\section*{Virial estimators: from finite-$P$ kinetic energies to the frequencies of a well}

A path-integral run with $P$ beads returns a kinetic energy that depends on $P$. This page derives three estimators of that energy, finds their means and variances for an atom in a harmonic well, and uses them to infer the frequencies of the well, with errors, from runs at finite $P$.

\subsection*{The problem}

A Be atom of mass $m=9.0122$ amu occupies a site of hcp Be at $T=100$ K. We write $\beta=1/k_BT$. We assume that the rest of the crystal acts as a static harmonic well with axial symmetry about the hexagonal axis,
\begin{equation}\label{eq:well}
V=\tfrac12 m\omega_\perp^2(\xi^2+\eta^2)+\tfrac12 m\omega_\parallel^2\zeta^2 ,
\end{equation}
where $\xi,\eta$ are displacements in the basal plane and $\zeta$ is the displacement along the axis. The two frequencies are unknown.

The data below are made for this exercise, so everything inferred from them belongs to the model. They represent four independent runs, each of $M=10000$ independent configurations, evaluated with the centroid-virial estimator defined in the next section. $K_\perp$ is the kinetic energy per direction averaged over the two basal directions, and $K_\parallel$ is the kinetic energy along the axis. The errors are standard errors, taken to be Gaussian.

\begin{center}
\begin{tabular}{rcc}
\hline
$P$ & $K_\perp$ (meV) & $K_\parallel$ (meV)\\
\hline
4 & $12.659\pm0.048$ & $13.008\pm0.072$\\
8 & $16.265\pm0.050$ & $17.342\pm0.075$\\
16 & $17.894\pm0.048$ & $19.284\pm0.072$\\
32 & $18.371\pm0.047$ & $19.747\pm0.071$\\
\hline
\end{tabular}
\end{center}

We want $\omega_\perp$, $\omega_\parallel$ and the total kinetic energy in the limit $P\to\infty$, each with its standard error.

\subsection*{Three estimators with one mean}

Take $N$ distinguishable particles of mass $m$ in $d$ dimensions, with all coordinates collected in a vector $q$. Let $V(q)$ be smooth and bounded below, with a gradient that grows at most polynomially. The Trotter factorisation of the partition function gives a ring of beads $q_1,\dots,q_P$, with $q_{P+1}=q_1$:
\begin{equation}
Z_P=\left(\frac{mP}{2\pi\beta\hbar^2}\right)^{dNP/2}\int dq_1\cdots dq_P\,e^{-\beta U},
\end{equation}
\begin{equation}
U=U_s+\frac1P\sum_{j=1}^P V(q_j),\qquad
U_s=\frac{mP}{2\beta^2\hbar^2}\sum_{j=1}^P|q_{j+1}-q_j|^2 .
\end{equation}
Angle brackets denote averages with the weight $e^{-\beta U}$. The centroid is $\bar q=P^{-1}\sum_j q_j$; if $V$ does not confine it, we restrict it to a finite region.

The mass enters the Hamiltonian through $p^2/2m$, so the quantum kinetic energy is $(m/\beta)\,\partial\ln Z/\partial m$ at fixed function $V$. We define $K_P$ as the same derivative of $\ln Z_P$. Differentiating the prefactor and the springs gives $K_P=\langle K_{\rm prim}\rangle$, with the \emph{primitive estimator}
\begin{equation}\label{eq:prim}
K_{\rm prim}=\frac{dNP}{2\beta}-U_s .
\end{equation}

The spring energy can be removed by parts. For a vector field $X$ on the space of all bead coordinates,
\begin{equation}\label{eq:div}
\nabla\cdot\left(Xe^{-\beta U}\right)=\left(\nabla\cdot X-\beta X\cdot\nabla U\right)e^{-\beta U},
\end{equation}
so $\langle X\cdot\nabla U\rangle=\langle\nabla\cdot X\rangle/\beta$ whenever the boundary term vanishes.

Choose $X_j=q_j-\bar q$. This field dilates the $P-1$ internal modes of each coordinate and leaves the centroid fixed, so its divergence is $dN(P-1)$. The springs give a Gaussian decay in every internal mode, which removes the boundary term at each fixed centroid. Since $U_s$ is a quadratic form in the internal modes, Euler's theorem gives $X\cdot\nabla U_s=2U_s$. Hence
\begin{equation}
2\langle U_s\rangle+\frac1P\Big\langle\sum_j(q_j-\bar q)\cdot\nabla V(q_j)\Big\rangle=\frac{dN(P-1)}{\beta}.
\end{equation}
Eliminating $\langle U_s\rangle$ from the mean of \eqref{eq:prim} gives $K_P=\langle K_{\rm cv}\rangle$ at every $P$, with the \emph{centroid-virial estimator}
\begin{equation}\label{eq:cv}
K_{\rm cv}=\frac{dN}{2\beta}+\frac1{2P}\sum_j(q_j-\bar q)\cdot\nabla V(q_j).
\end{equation}

Now suppose that the system is bound, in the sense that $V$ grows at least linearly with $|q|$, and let the centroid range over all space. The boundary term then vanishes for $X_j=q_j$ as well. This field has divergence $dNP$, and the same steps give $K_P=\langle K_{\rm v}\rangle$ with the \emph{virial estimator}
\begin{equation}\label{eq:v}
K_{\rm v}=\frac1{2P}\sum_j q_j\cdot\nabla V(q_j).
\end{equation}
Confinement cannot be dropped: for $V=0$, \eqref{eq:v} gives zero, while \eqref{eq:cv} gives $dN/2\beta$.

The mass derivative and the field $X$ can both be restricted to one Cartesian coordinate. The three formulas therefore hold for each direction separately, with $dN$ replaced by 1.

\subsection*{The forward model}

The well \eqref{eq:well} separates into three independent directions. For one of them, with frequency $\omega$, put $x=\beta\hbar\omega$. A real orthogonal Fourier transformation of the beads gives modes $Q_k$, $k=0,\dots,P-1$, with $Q_0=\sqrt P\,\bar q$ and
\begin{equation}
U=\frac{m}{2P}\sum_k(\omega_k^2+\omega^2)Q_k^2,\qquad
\omega_k=\frac{2P}{\beta\hbar}\sin\frac{\pi k}{P}.
\end{equation}
The variables $z_k=Q_k\sqrt{\beta m(\omega_k^2+\omega^2)/P}$ are thus independent standard normal variables. Define
\begin{equation}
f_k=\frac{\omega^2}{\omega^2+\omega_k^2}=\frac{x^2}{x^2+4P^2\sin^2(\pi k/P)},
\end{equation}
so that $f_0=1$. The estimators become
\begin{equation}\label{eq:modes}
\begin{aligned}
2\beta K_{\rm cv}&=1+\sum_{k\ge1}f_kz_k^2,\\
2\beta K_{\rm v}&=z_0^2+\sum_{k\ge1}f_kz_k^2,\\
2\beta K_{\rm prim}&=P-\sum_{k\ge1}(1-f_k)z_k^2 .
\end{aligned}
\end{equation}
With $\langle z_k^2\rangle=1$, each right-hand side has the mean $F_P=\sum_{k\ge0}f_k$.

To do the sum, set $\sinh u=x/2P$. Factorising $z^P-1$ over the roots of unity, at $z=e^{2u}$, gives
\begin{equation}
\prod_{k=0}^{P-1}4\left(\sinh^2u+\sin^2\frac{\pi k}{P}\right)=4\sinh^2Pu .
\end{equation}
Take the logarithmic derivative with respect to $u$ and multiply by $\tfrac12\tanh u$. The result is the forward model,
\begin{equation}\label{eq:forward}
K_P=\frac{F_P(x)}{2\beta},\qquad F_P(x)=P\tanh u\,\coth Pu .
\end{equation}
As $P\to\infty$, $Pu\to x/2$ and $F_P\to F_\infty=(x/2)\coth(x/2)$, so $K_\infty=(\hbar\omega/4)\coth(x/2)$.

The response to the frequency follows from $x\,df_k/dx=2f_k(1-f_k)$:
\begin{equation}\label{eq:sens}
\frac{\partial K_P}{\partial\ln\omega}=\frac{S_P}{\beta},\qquad
S_P=\sum_kf_k(1-f_k)=\frac{F_P}{2}\left(\frac1{\cosh^2u}-\frac{2P\tanh u}{\sinh2Pu}\right).
\end{equation}
The closed form comes from differentiating \eqref{eq:forward}, and its limit is $S_\infty=\tfrac12F_\infty(1-x/\sinh x)$.

\subsection*{Variances}

Each $z_k^2$ has variance 2. By \eqref{eq:modes}, the variance of an estimator for one configuration and one direction is $W/2\beta^2$, where
\begin{equation}\label{eq:W}
\begin{aligned}
W_{\rm cv}&=\sum_{k\ge1}f_k^2=F_P-1-S_P,\\
W_{\rm v}&=W_{\rm cv}+1,\\
W_{\rm prim}&=\sum_{k\ge1}(1-f_k)^2=W_{\rm cv}+P+1-2F_P .
\end{aligned}
\end{equation}
To bound $W_{\rm cv}$, let $n=\min(k,P-k)$. Then $\sin(\pi k/P)\ge2n/P$, so $f_k\le x^2/(x^2+16n^2)$. Each $n\ge1$ occurs at most twice, and the bound decreases with $n$, which gives
\begin{equation}
W_{\rm cv}\le2\int_0^\infty\left(\frac{x^2}{x^2+16n^2}\right)^2dn=\frac{\pi x}{8}.
\end{equation}
In the harmonic well both virial estimators therefore have variances bounded independently of $P$. Because $F_P$ has a finite limit, the primitive variance grows as $P/2\beta^2$.

\subsection*{Inverting one run}

For $P\ge2$ we have $S_P>0$, so $F_P$ rises strictly with $x$, from 1 at $x\to0$ to $P$ at $x\to\infty$. A datum $K$ therefore determines a unique frequency if
\begin{equation}
\frac1{2\beta}<K<\frac{P}{2\beta},
\end{equation}
and no positive finite frequency fits a datum outside this interval. Here $1/2\beta=4.31$ meV, and all eight data lie inside their intervals. By \eqref{eq:sens}, a standard error $\sigma$ in $K$ carries through, to first order, as
\begin{equation}\label{eq:single}
\frac{\sigma_\omega}{\omega}=\frac{\beta\sigma}{S_P}.
\end{equation}
Since $S_P$ vanishes at both ends of the interval, the relative error at fixed $\sigma$ diverges there.

Solving \eqref{eq:forward} for each datum gives the middle columns below. The last column shows the basal result if $F_\infty$ is wrongly used in place of $F_P$.

\begin{center}
\begin{tabular}{rccc}
\hline
$P$ & $\hbar\omega_\perp$ (meV) & $\hbar\omega_\parallel$ (meV) & $\hbar\omega_\perp$ from $F_\infty$ (meV)\\
\hline
4 & $74.44\pm0.62$ & $79.17\pm1.03$ & $50.34$\\
8 & $73.74\pm0.29$ & $80.24\pm0.47$ & $64.99$\\
16 & $74.08\pm0.21$ & $80.33\pm0.33$ & $71.54$\\
32 & $74.12\pm0.19$ & $79.79\pm0.29$ & $73.45$\\
\hline
\end{tabular}
\end{center}

The last column drifts with $P$. Even at $P=32$ it lies below the correct inversion of the same datum by $3.4$ standard errors. More sampling does not reduce this bias, and neither does a change of estimator, since all three have the mean $K_P$.

\subsection*{Combining the runs and propagating the errors}

For each direction, label the data $K_i\pm\sigma_i$ at bead numbers $P_i$ and minimise
\begin{equation}
\chi^2(\omega)=\sum_{i=1}^4\frac{[K_i-K_{P_i}(\omega)]^2}{\sigma_i^2}.
\end{equation}
With $g_i=S_{P_i}/\beta$, the minimum satisfies $\sum_ig_i(K_i-K_{P_i})/\sigma_i^2=0$. Change the data by $\delta K_i$ and keep terms of first order in the errors. The residuals are themselves of first order, so the change of $g_i$ drops out, leaving
\begin{equation}\label{eq:lin}
\delta\ln\omega=\sum_ic_i\,\delta K_i,\qquad
c_i=\frac{g_i/\sigma_i^2}{\sum_lg_l^2/\sigma_l^2}.
\end{equation}
For independent errors the variance of this sum is $\sum_ic_i^2\sigma_i^2$, so the relative error of the fitted frequency is
\begin{equation}\label{eq:r}
r\equiv\frac{\sigma_\omega}{\omega}=\Big(\sum_i\frac{g_i^2}{\sigma_i^2}\Big)^{-1/2}.
\end{equation}
The two fits give
\begin{equation}
\begin{aligned}
\hbar\omega_\perp&=(74.05\pm0.13)\ \text{meV},\\
\hbar\omega_\parallel&=(80.04\pm0.19)\ \text{meV}.
\end{aligned}
\end{equation}

The data allow two checks of the model. First, eight data and two parameters leave six degrees of freedom, for which the linearised $\chi^2$ has mean 6 and standard deviation $\sqrt{12}$. The two minima add up to $4.0$, within one standard deviation of the mean. Second, the fitted frequencies predict the error bars through \eqref{eq:W}:
\begin{equation}\label{eq:se}
\sigma=\frac1\beta\sqrt{\frac{W_{\rm cv}}{2\nu M}},
\end{equation}
where $\nu=2$ for the average of the two basal directions and $\nu=1$ for the axis. The largest difference between a predicted and a quoted error bar is $0.8$\,\% of the latter.

The four data of each direction follow a single curve, which rises from the classical value $1/2\beta$ at $P=1$ and levels off towards $K_\infty$. The curves are the forward model \eqref{eq:forward}, drawn for continuous $P$ at $T=100$ K with the fitted $\hbar\omega_\perp=74.05$ meV and $\hbar\omega_\parallel=80.04$ meV. At $P=32$ they still lie below their limits, the horizontal lines, by $0.9$\,\% in the basal plane and $1.0$\,\% along the axis.

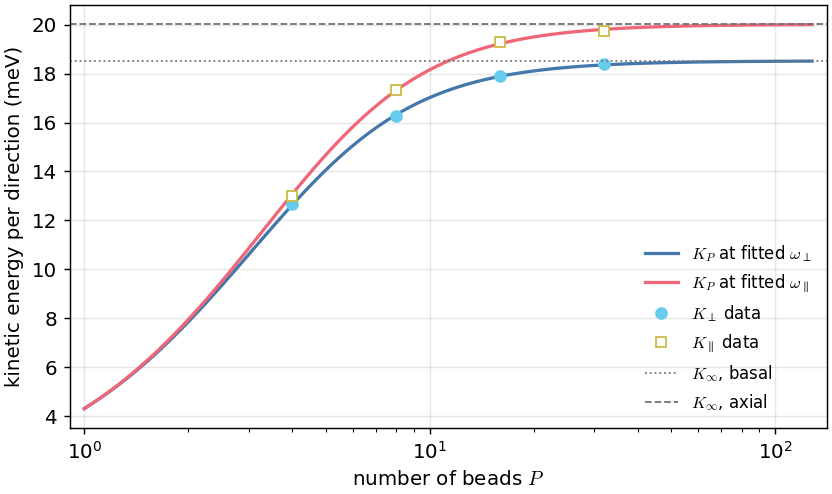

An error shared by the runs does not average out as in \eqref{eq:r}. By \eqref{eq:lin}, a common offset $\Delta$ shifts $\ln\omega$ by $\Delta\sum_ic_i$. An offset of $0.05$ meV in all four basal data would raise $\hbar\omega_\perp$ by $0.25$ meV, more than its standard error.

\subsection*{Derived quantities}

The directions are independent in the model, so the errors of the two frequencies are uncorrelated. The relative error of their ratio is $(r_\perp^2+r_\parallel^2)^{1/2}$, which gives
\begin{equation}
\omega_\parallel/\omega_\perp=1.081\pm0.003.
\end{equation}
The forward model contains $\omega$ but no separate dependence on $m$. The given mass converts the frequencies into force constants $\kappa=m\omega^2$, with relative error $2r$: $\kappa_\perp=(189.4\pm0.6)$ N/m and $\kappa_\parallel=(221.3\pm1.1)$ N/m.

The total kinetic energy in the limit $P\to\infty$ and its error follow from \eqref{eq:forward} and \eqref{eq:sens}:
\begin{equation}
K=\frac{2F_\infty(x_\perp)+F_\infty(x_\parallel)}{2\beta},\qquad
\sigma_K=\frac1\beta\sqrt{[2S_\infty(x_\perp)r_\perp]^2+[S_\infty(x_\parallel)r_\parallel]^2}.
\end{equation}
The factor 2 stands inside the square because one fitted frequency serves both basal directions. The result is
\begin{equation}
K=(57.05\pm0.08)\ \text{meV},
\end{equation}
which is $4.41$ times the classical value $3/2\beta$. The direct sum $2K_\perp+K_\parallel$ of the $P=32$ data is $(56.49\pm0.12)$ meV, lower by $0.56$ meV.

\subsection*{What the choice of estimator costs}

Equation \eqref{eq:se} holds for each estimator with its own $W$. Inserting it in \eqref{eq:single} gives the precision of the frequency from a single run,
\begin{equation}
\frac{\sigma_\omega}{\omega}=\frac1{S_P}\sqrt{\frac{W}{2\nu M}} .
\end{equation}
For the fitted $\omega_\perp$, with $\nu=2$ and the same $M$, the relative errors in per cent are:

\begin{center}
\begin{tabular}{rccc}
\hline
$P$ & centroid-virial & virial & primitive\\
\hline
4 & $0.84$ & $1.12$ & $0.47$\\
32 & $0.26$ & $0.35$ & $1.21$\\
256 & $0.25$ & $0.34$ & $3.69$\\
\hline
\end{tabular}
\end{center}

By \eqref{eq:W}, the virial estimator has a larger variance than the centroid-virial estimator at every $P$, because it retains the centroid term $z_0^2$. The primitive estimator has a smaller variance than the centroid-virial estimator when $P+1<2F_P$, which holds here at $P=4$ and fails at $P=8$. At $P=256$ it needs $216$ times as many independent configurations as the centroid-virial estimator to determine $\omega_\perp$ to the same precision.